**Leakage beneath a wide surface guard strip**

A silicon die of thickness d = 50 µm rests on glass and carries on its top surface a grounded metal guard of width w = 100 µm. Substrate current arrives from one side. The guard collects all of it, yet the silicon on the far side does not sit at ground: the current spreads through the depth of the die before it rises to the metal, and this leaves a residual potential beyond the guard. The result derived here is

V∞ = (ρI/π) ln coth(πw/(4d)),

where ρ is the resistivity and I is the collected current per unit length of strip.

**Model and conventions**

Let x run across the guard and let y be the depth, with y = 0 at the top surface and y = d at the bottom. The die fills 0 < y < d and extends to infinity in both directions of x. Nothing varies along the strip. The resistivity is uniform and isotropic, and the current is steady, so J = −∇V/ρ and ∇·J = 0 give

∂²V/∂x² + ∂²V/∂y² = 0.

The boundary conditions are:

- V = 0 on the guard, |x| < w/2, y = 0, with no contact resistance.
- ∂V/∂y = 0 on the rest of the top surface and on the whole bottom, since the glass is taken as an insulator.
- For x → −∞ a current I per unit strip length flows toward positive x, so ∂V/∂x → −ρI/d.
- For x → +∞ the die is open and carries no net current, so V tends to a constant V∞.

The dissipation near the guard edges must be finite.

These conditions fix V. Let D be the difference of two solutions. It vanishes on the guard, has zero normal derivative on the other surfaces, and carries no net current at either end. There it tends to constants with exponentially decaying gradients. At a guard edge, where an equipotential meets an insulating surface, finite dissipation permits D to vary as r^(1/2), with r the distance from the edge. The product of D and its gradient then stays bounded, and its integral over a small arc around the edge tends to zero with r. Green's identity therefore gives ∫|∇D|² dx dy = 0. Hence D is constant, and its value on the guard makes it zero.

Four abbreviations serve both derivations:

u = πw/(2d), A = cosh u, B = sinh u, s = coth(u/2).

They satisfy A² − B² = 1 and s = (A + 1)/B. Since 1/s = (A − 1)/B, it also follows that (s + 1/s)/2 = A/B. Because u > 0, s > 1.

**First derivation: conformal mapping**

Step 1. Put z = x + iy and ζ = exp(πz/d). This maps the die onto the upper half of the ζ plane. The top surface becomes the positive real axis and the bottom becomes the negative real axis. The guard becomes the segment from e^(−u) to e^u, which has centre A and half-length B. The distant source side, x → −∞, goes to ζ = 0. The open side, x → +∞, goes to ζ = ∞.

A conformal map preserves Laplace's equation, equipotentials and insulating boundaries. Since |ζ| = exp(πx/d), the required behaviour on the source side is

V = −ρIx/d + constant = −(ρI/π) ln|ζ| + constant, as ζ → 0.

Step 2. Open the segment into a circle by

ζ = A + (B/2)(t + 1/t), |t| > 1.

For t = e^(iθ) this gives ζ = A + B cos θ, so the unit circle is the guard. For t = |t|e^(iφ),

Im ζ = (B/2)(|t| − 1/|t|) sin φ,

so the upper half of the ζ plane corresponds to the part of the upper half of the t plane outside the unit circle. The insulating surfaces become the real t axis with |t| > 1, and ζ = ∞ corresponds to t = ∞.

The source point ζ = 0 requires (t + 1/t)/2 = −A/B. The root outside the unit circle is t = −s, by the relation (s + 1/s)/2 = A/B.

Step 3. Consider

V = (ρI/π) ln |(1 + st)/(t + s)|.

It meets each condition in turn.

- It is the real part of an analytic function wherever the argument of the logarithm is neither zero nor infinite. The zero t = −1/s lies inside the unit circle, and the pole t = −s is the source point on the boundary. So V is harmonic in the die.
- On the guard t* = 1/t, where the star denotes the complex conjugate. Then |1 + st| = |t||t* + s| = |t + s|, and V = 0.
- V takes the same value at t and t*. Its normal derivative therefore vanishes on the real axis outside the unit circle, away from the source point.
- Near t = −s the map from ζ to t is analytic with nonzero derivative, so t + s is proportional to ζ to first order. Hence V = −(ρI/π) ln|ζ| + constant, which is the required source term.
- Near a guard edge, t = ±1, the distance of ζ from the edge is quadratic in the distance of t from ±1. V therefore varies as the square root of the distance from the edge, and the dissipation is finite.

By uniqueness this is the potential in the die.

Step 4. Let t → ∞. The ratio (1 + st)/(t + s) tends to s, so

V∞ = (ρI/π) ln s = (ρI/π) ln coth(πw/(4d)).

**Second derivation: integral equation for the collected current**

This route works with the unknown current density j(x) that leaves the silicon through the guard, with ∫ j dx = I.

Step 1. Find the potential of a line sink at x = 0 just below the top surface, drawing a current q per unit length. With J = −∇V/ρ, the sink obeys ∇²V = ρq δ(x)δ(y), where the delta function in y has its full weight inside the die. The insulating faces admit the expansion

V = a₀(x) + Σ aₙ(x) cos(nπy/d), n = 1, 2, 3, …

Projection on each cosine gives

a₀″ = (ρq/d) δ(x),
aₙ″ − (nπ/d)² aₙ = (2ρq/d) δ(x).

The solutions, symmetric in x and with aₙ decaying, are

a₀ = ρq|x|/(2d), aₙ = −(ρq/(nπ)) exp(−nπ|x|/d),

up to a constant in a₀. At y = 0 the series Σ e^(−nX)/n = −ln(1 − e^(−X)), with X = π|x|/d, gives

V = (ρq/π)[X/2 + ln(1 − e^(−X))] = (ρq/π) ln[2 sinh(π|x|/(2d))].

Step 2. Superpose sinks of strength j(x′)dx′ and add the uniform flow −ρIx/(2d) and a constant C. The surface potential is

V(x) = C − ρIx/(2d) + (ρ/π) ∫ j(x′) ln[2 sinh(π|x − x′|/(2d))] dx′.

For x → +∞ the sinks contribute a slope ρI/(2d), which the uniform flow cancels. For x → −∞ both slopes equal −ρI/(2d), and their sum is −ρI/d. Both end conditions are met.

Step 3. Put p = exp(−πx/d) and p′ = exp(−πx′/d). Then

2 sinh(π|x − x′|/(2d)) = |p − p′|/√(pp′), −πx/(2d) = (1/2) ln p.

The terms in ln p cancel because ∫ j dx′ = I, and the terms in ln p′ can be absorbed in a new constant C′:

V = C′ + (ρ/π) ∫ j(x′) ln|p − p′| dx′.

Step 4. On the guard p runs from e^(−u) to e^u. Write p = A + B cos α and p′ = A + B cos θ, with both angles between 0 and π. Let G(θ)dθ be the current collected in dθ, with G square-integrable. From ln|2 sin(φ/2)| = −Σ cos(nφ)/n and

2|cos α − cos θ| = |2 sin((α + θ)/2)| |2 sin((α − θ)/2)|

one obtains

ln|p − p′| = ln(B/2) − 2 Σ cos(nα) cos(nθ)/n.

The condition V = 0 for every α on the guard becomes

C′ + (ρI/π) ln(B/2) − (2ρ/π) Σ (Gₙ/n) cos(nα) = 0, Gₙ = ∫ G(θ) cos(nθ) dθ.

Each cosine coefficient must vanish, so Gₙ = 0 for n ≥ 1. Hence G is constant, G = I/π, and C′ = −(ρI/π) ln(B/2).

Step 5. The open side x → +∞ is p = 0, so

V∞ = (ρI/π)[(1/π) ∫ ln(A + B cos θ) dθ − ln(B/2)], θ from 0 to π.

Since (s + 1/s)/2 = A/B,

A + B cos θ = (Bs/2) |1 + e^(iθ)/s|².

For s > 1 the expansion of ln|1 + e^(iθ)/s| contains cosines cos(nθ) with n ≥ 1, each of which averages to zero over 0 to π. The average of the logarithm is therefore ln(Bs/2), and

V∞ = (ρI/π)[ln(Bs/2) − ln(B/2)] = (ρI/π) ln s = (ρI/π) ln coth(πw/(4d)).

The constant G also gives the collected density. From j dx = (I/π)dθ and the definitions of p and θ,

j(x) = (I/d) exp(−πx/(2d)) / √(2[cosh u − cosh(πx/d)]).

Thus j(−x)/j(x) = exp(πx/d). For x > 0 this ratio exceeds one, so the half of the guard facing the source collects more than the other half.

**The wide-guard limit**

With s = (1 + e^(−u))/(1 − e^(−u)), the logarithm expands as

ln s = 2[e^(−u) + e^(−3u)/3 + e^(−5u)/5 + …].

For w/d → ∞ the first term gives

V∞ → (2ρI/π) exp(−πw/(2d)).

All terms are positive, so this limit form lies below the full result. The omitted terms, relative to the first, sum to less than e^(−2u)/[3(1 − e^(−2u))].

The decay rate can be read from the region beneath the guard. Separated solutions with V = 0 at y = 0 and ∂V/∂y = 0 at y = d are sin((m + 1/2)πy/d) exp(±(m + 1/2)πx/d), with m = 0, 1, 2, … The slowest has m = 0 and decays as exp(−πx/(2d)). Across the width w it supplies the factor exp(−πw/(2d)).

The dimensionless ratio V∞/(ρI) depends on w/d alone:

| w/d | full result | limit form |
|---|---|---|
| 0.5 | 0.3133 | 0.2903 |
| 1 | 0.1343 | 0.1323 |
| 2 | 0.02753 | 0.02751 |
| 4 | 0.001189 | 0.001189 |

**The silicon die on glass**

Take an assumed resistivity ρ = 10 Ω cm and a collected current I = 1 A/m. For w = 100 µm and d = 50 µm, u = 3.142 and s = 1.0903. The far-side potential is

V∞ = 2.7528 mV,

while the limit form gives 2.7511 mV. The limit form is low by 0.062 percent of the full result.

The potential beneath the middle of the guard also follows from the first derivation. The point x = 0, y = d has ζ = −1, so (t + 1/t)/2 = −(A + 1)/B = −s and t = −s − √(s² − 1). Substitution gives

V(0, d) = (ρI/π) ln[s + √(s² − 1)].

This exceeds V∞ because s > 1. In the present model it is 13.4 mV: the bottom of the die under the guard is at a higher potential than the silicon far beyond it.

How does the potential approach V∞ on the far side of a grounded guard? The figure shows V along the top and bottom surfaces from the middle of the guard outward, for w = 100 µm, d = 50 µm, ρ = 10 Ω cm and I = 1 A/m. The bottom potential falls towards V∞ from above, while the top stays at zero up to the guard edge and then rises to the same value.

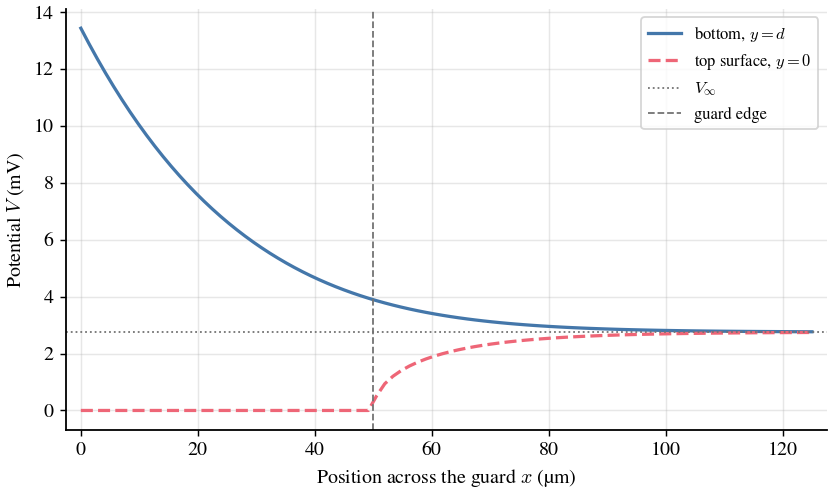

To choose a width for a prescribed V∞, write the result as V∞ = (2ρI/π) artanh(e^(−u)) and invert it:

w = (2d/π) ln coth(πV∞/(2ρI)).

For V∞ = 0.1 mV with the same ρ, I and d, the required width is 206 µm. In the wide-guard limit, each further reduction of V∞ by a factor of 10 costs an added width (2d/π) ln 10 = 73.3 µm.

**Extension to an alternating current**

Let all quantities vary as exp(+iωt′), where t′ is time, and neglect magnetic induction. The total current density in the silicon is (1/ρ + iωε)E, with ε the permittivity. If no total current crosses the free surfaces, both derivations hold with ρ replaced by ρ/(1 + iωρε), where I is now the amplitude of the total current. For fixed |I|,

|V∞| = (ρ|I|/π) ln coth(πw/(4d)) / √(1 + (ωρε)²).

With the static dielectric constant 11.7 of silicon at 300 K (compiled value, Ioffe Institute) and a frequency of 1 GHz, ωρε = 0.0651. The amplitude in the model is 2.7470 mV.

**What each route assumes**

Both routes assume a uniform, isotropic layer of constant thickness, no variation along the strip, insulating free surfaces, an ideal grounded contact, a source far to one side and an open far side. The result holds for every positive w/d under these premises.

The conformal route uses the two-dimensional Laplace equation and its invariance under analytic maps. It relies on the boundary being made of equipotential and insulating parts, which the maps carry over unchanged. It proposes a potential, checks each condition, and uses the uniqueness argument to identify that potential as the solution. The current distribution on the guard is not needed.

The integral-equation route uses linear superposition and separation of variables in a layer with parallel insulating faces. It assumes that the collected current has a square-integrable density in the angle θ, which permits the term-by-term integration. It derives the density from the equipotential condition and then obtains V∞ by a real integral.